# Langmuir–Hinshelwood CVD: limits, scaling and crossovers

## 1. Model and conventions

Polysilicon from SiH$_4$ (pressure $p$) in H$_2$ (pressure $p_H$).

- Equal sites, no lateral interactions. SiH$_4$ adsorbs whole on one site (constant $K$); H$_2$ splits over two sites (constant $K_H$). Both adsorptions stay in equilibrium.
- Limiting step: first-order decomposition of adsorbed SiH$_4$, $R=k\theta$. $R$ counts Si atoms deposited per area and time, one per SiH$_4$ consumed.
- $k\propto e^{-E/k_BT}$, $K\propto e^{-\Delta H/k_BT}$, $K_H\propto e^{-\Delta H_H/k_BT}$, with constant prefactors. $\Delta H_H$ is per H$_2$ molecule.

With $a=Kp$, $b=(K_Hp_H)^{1/2}$ and bare fraction $\theta_v$, equilibrium gives $\theta=a\theta_v$ and $\theta_H=b\theta_v$. The fractions sum to 1, so

$$\theta_v=\frac{1}{1+a+b},\qquad R=\frac{kKp}{1+Kp+(K_Hp_H)^{1/2}} .$$

## 2. Dimensional analysis

The six quantities $R,k,p,p_H,K,K_H$ involve two independent dimensions, flux and pressure. Four groups follow: $R/k$, $Kp$, $K_Hp_H$, $K/K_H$. The site balance removes the last:

$$r\equiv\frac Rk=\frac{a}{a+\beta},\qquad \beta\equiv1+b .$$

Gas transport adds a coefficient $h_g$ (a velocity) and the concentration $C=p/k_BT$. The new group is

$$\delta=\frac{kKk_BT}{h_g}.$$

Sections 3 and 4 take $\delta\to0$: the pressure at the surface equals $p$.

## 3. Pressure regimes

Logarithmic derivatives of $R$ at fixed $T$ give the apparent orders:

$$n=\frac{\partial\ln R}{\partial\ln p}=1-\theta,\qquad n_H=\frac{\partial\ln R}{\partial\ln p_H}=-\frac{\theta_H}{2}.$$

Expanding $r$ and the orders:

| Regime | $r$ with leading correction | Order |
|---|---|---|
| $a\ll\beta$ | $(a/\beta)(1-a/\beta)$ | $n=1-a/\beta$ |
| $a\gg\beta$ | $1-\beta/a$ | $n=\beta/a$ |
| $b\ll1+a$ | $\frac{a}{1+a}\left(1-\frac{b}{1+a}\right)$ | $n_H=-\frac{b}{2(1+a)}$ |
| $b\gg1+a$ | $\frac ab\left(1-\frac{1+a}{b}\right)$ | $n_H=-\frac12+\frac{1+a}{2b}$ |

The leading asymptotes cross at

$$p=\frac{1+b}{K},\qquad p_H=\frac{(1+a)^2}{K_H}.$$

At the first, $\theta=1/2$ and $n=1/2$. At the second, $\theta_H=1/2$ and $n_H=-1/4$.

Since $b\propto p_H^{1/2}$, the slope $\partial R/\partial p_H$ diverges as $-p_H^{-1/2}$ for $p_H\to0$.

## 4. Temperature regimes

At fixed pressures, define $E_{app}=-\partial\ln R/\partial(1/k_BT)$. Differentiating $\ln k+\ln a-\ln(1+a+b)$:

$$E_{app}=E+(1-\theta)\Delta H-\frac{\theta_H\Delta H_H}{2}
=E+\frac{(1+b)\Delta H-b\,\Delta H_H/2}{1+a+b}.$$

Take both adsorptions exothermic, with $|\Delta H|>|\Delta H_H|/2$.

- **High $T$, where $a,b\ll1$:** $E_{app}\simeq E+\Delta H-a\Delta H-b\,\Delta H_H/2$.
- **Low $T$, where $a\gg1+b$:** $E_{app}\simeq E+[\Delta H+b(\Delta H-\Delta H_H/2)]/a$.

Two markers bound the mixed range: $a=1+b$, where SiH$_4$ fills half the sites, and $a+b=1$, where half are bare.

## 5. Transport in series

Let $u=Kp_s$, with $p_s$ the SiH$_4$ pressure at the surface. Hold $p_H$ uniform and $h_g$ fixed. Steady state equates supply and consumption:

$$r=\frac{a-u}{\delta}=\frac{u}{\beta+u}.$$

Eliminating $u$ gives $\delta r^2-(a+\beta+\delta)r+a=0$. The root that vanishes with $a$ is

$$r=\frac{2a}{S+\sqrt{S^2-4a\delta}},\qquad S=a+\beta+\delta .$$

**Small $\delta$.** Put $u\simeq a-\delta r_0$, with $r_0=a/(a+\beta)$, into the kinetic law:

$$r\simeq r_0\left[1-\frac{\delta\beta}{(a+\beta)^2}\right].$$

**Large $\delta$, fixed $a$.** Now $u\simeq\beta a/\delta$, so

$$r\simeq\frac a\delta\left(1-\frac\beta\delta\right),\qquad R\to h_gC .$$

These asymptotes cross at $\delta=a+\beta$. This fixes the crossover in $k$ or in $h_g$.

**Small $a$, fixed $\delta$.**

$$r\simeq\frac{a}{\beta+\delta}\left[1-\frac{\beta a}{(\beta+\delta)^2}\right].$$

**Large $a$, fixed $\delta$.** $r\simeq1-\beta/a$. The low- and high-pressure asymptotes cross at $a=\beta+\delta$. Adsorption sets this point for $\delta\ll\beta$, transport for $\delta\gg\beta$.

## 6. The half order in H$_2$

Now let adsorbed H be a reactant in the limiting step. If H and precursor share sites, the step rate $k_2\theta\theta_H=k_2ab/(1+a+b)^2$ tends to $k_2b/a$ at precursor saturation: order $-1$ in $p$.

Zero order in $p$ follows if H atoms sit on a second kind of site. Let precursor alone adsorb on the first kind (constant $K'$, $a'=K'p$), and H alone on the second (constant $L$, $s=(Lp_H)^{1/2}$). One Si atom is deposited per event:

$$R=k_2\,\frac{a'}{1+a'}\,\frac{s}{1+s}.$$

The orders are $1/(1+a')$ in $p$ and $1/[2(1+s)]$ in $p_H$. For $a'\gg1$ and $s\ll1$,

$$R\simeq k'p_H^{1/2}\left(1-s-\frac1{a'}\right),\qquad k'=k_2L^{1/2}.$$

Section 5 carries over with $\beta=1$, $a\to a'$, $k\to k_2s/(1+s)$ and

$$\delta'=\frac{k_2s}{1+s}\,\frac{K'k_BT}{h_g}.$$

For $\delta'\gg1$ the plateau meets the line $R=h_gC$ at $a'=\delta'$. Writing $r'$ for the rate divided by its plateau value:

- **Plateau side**, $a'-\delta'\gg\sqrt{\delta'}$: $u\simeq a'-\delta'$, so $r'\simeq1-1/(a'-\delta')$.
- **Transport side**, $\delta'-a'\gg\sqrt{\delta'}$: $r'\simeq(a'/\delta')[1-1/(\delta'-a')]$.
- **Corner**, $a'=\delta'$: $r'=1+\dfrac{1}{2\delta'}-\sqrt{\dfrac1{\delta'}+\dfrac1{4\delta'^2}}\simeq1-\delta'^{-1/2}$.

At fixed $p$ and $s\ll1$, the half order ends at

$$p_{H,\times}\simeq\left(\frac{h_gC}{k'}\right)^2 .$$

Beyond it the transport limit has order 0 in H$_2$ and order 1 in SiH$_4$.

## 7. Numbers at 900 K

Conditions: $p$ = 20 Pa, $p_H$ = 2000 Pa.

**First model.** Assumed at this temperature: $K$ = 0.02 Pa$^{-1}$, $K_H$ = 5 × 10⁻⁴ Pa$^{-1}$, $k$ = 10¹⁶ cm$^{-2}$ s$^{-1}$, $h_g$ = 10 cm/s. Assumed energies: $E$ = 1.8 eV, $\Delta H$ = −0.8 eV, $\Delta H_H$ = −1.2 eV.

| Quantity | Value |
|---|---|
| $a$; $b$; $\delta$ | 0.400; 1.00; 0.249 |
| $\theta$; $\theta_H$ | 0.167; 0.417 |
| $n$; $n_H$ | 0.833; −0.208 |
| $E_{app}$ | 1.38 eV |
| Kinetic $R$ | 1.67 × 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| $R$ with transport | 1.53 × 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| Limit $h_gC$ | 1.61 × 10¹⁶ cm$^{-2}$ s$^{-1}$ |
| Crossover in $p$, $\delta\to0$ | 100 Pa |
| Crossover in $p$, with transport | 112 Pa |
| Crossover in $p_H$, $\delta\to0$ | 3920 Pa |
| Crossover in $h_g$ | 1.04 cm/s |
| $T$ at $a=1+b$ | 654 K |
| $T$ at $a+b=1$ | 937 K |

Here $\delta<a+\beta$, so the state lies on the kinetic side. Transport lowers the rate by 8.06 %; the leading correction gives 8.63 %.

**Second model.** Assumed: $K'$ = 20 Pa$^{-1}$, $L$ = 5 × 10⁻⁸ Pa$^{-1}$, $k_2$ = 10¹⁸ cm$^{-2}$ s$^{-1}$; $h_g$ as before.

| Quantity | Value |
|---|---|
| $a'$; $s$; $\delta'$ | 400; 0.0100; 246 |
| Plateau rate | 9.90 × 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| Order in H$_2$ on the plateau | 0.495 |
| $p$ where the plateau meets $h_gC$ | 12.3 Pa |
| $r'$ at that corner; leading estimate | 0.938; 0.936 |
| $r'$ at the stated $p$ | 0.994 |
| $p_{H,\times}$ at the stated $p$ | 5180 Pa |

The stated $p$ exceeds the corner pressure and the stated $p_H$ is below $p_{H,\times}$: this model surface runs on the half-order plateau. Lowering $p$ through the corner, or raising $p_H$ through $p_{H,\times}$, moves it to the transport limit.

The rate $R$ of the second model, with transport included, is plotted against $p_H$ at 900 K for $p$ = 5, 10 and 20 Pa, with $K'$, $L$, $k_2$ and $h_g$ held at the values above. At low $p_H$ the three curves run together along the half-order line, whatever the SiH$_4$ pressure. Each then levels off at its own limit $h_gC$, and the lower $p$ is, the earlier this happens.

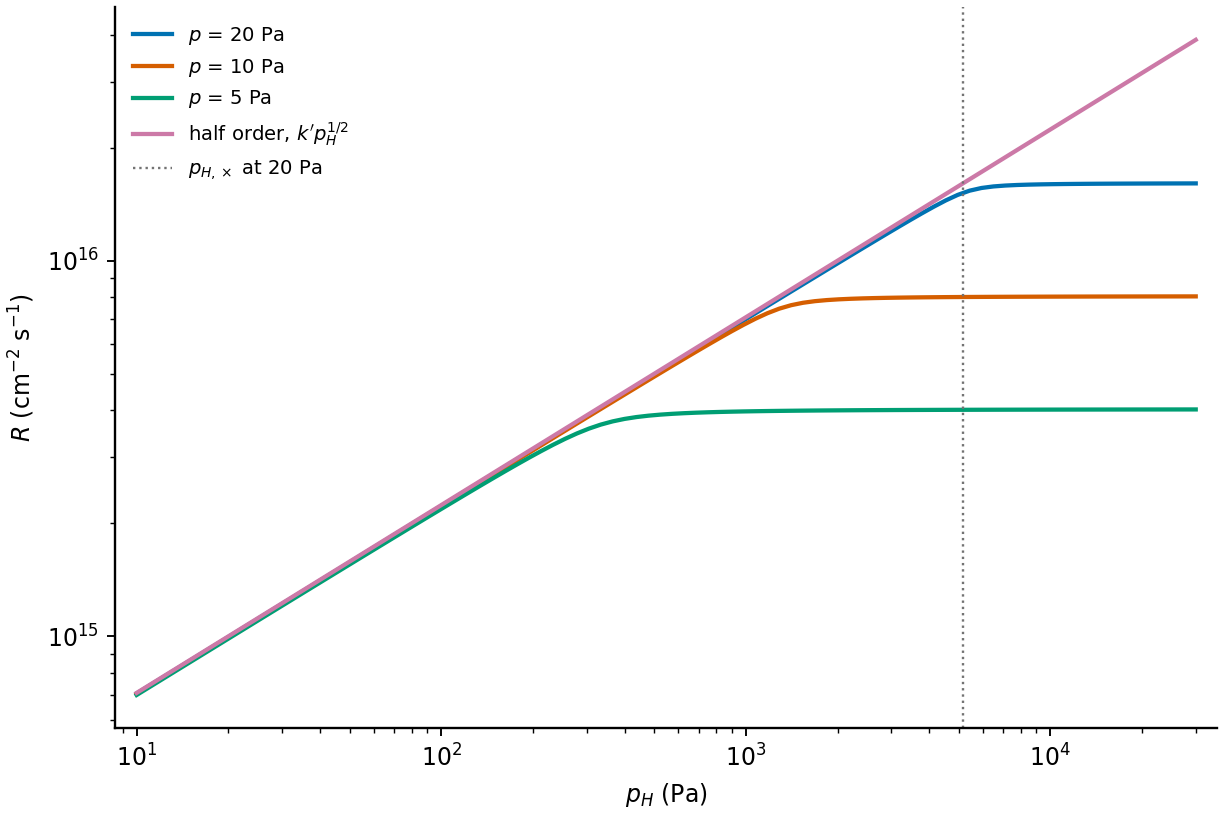

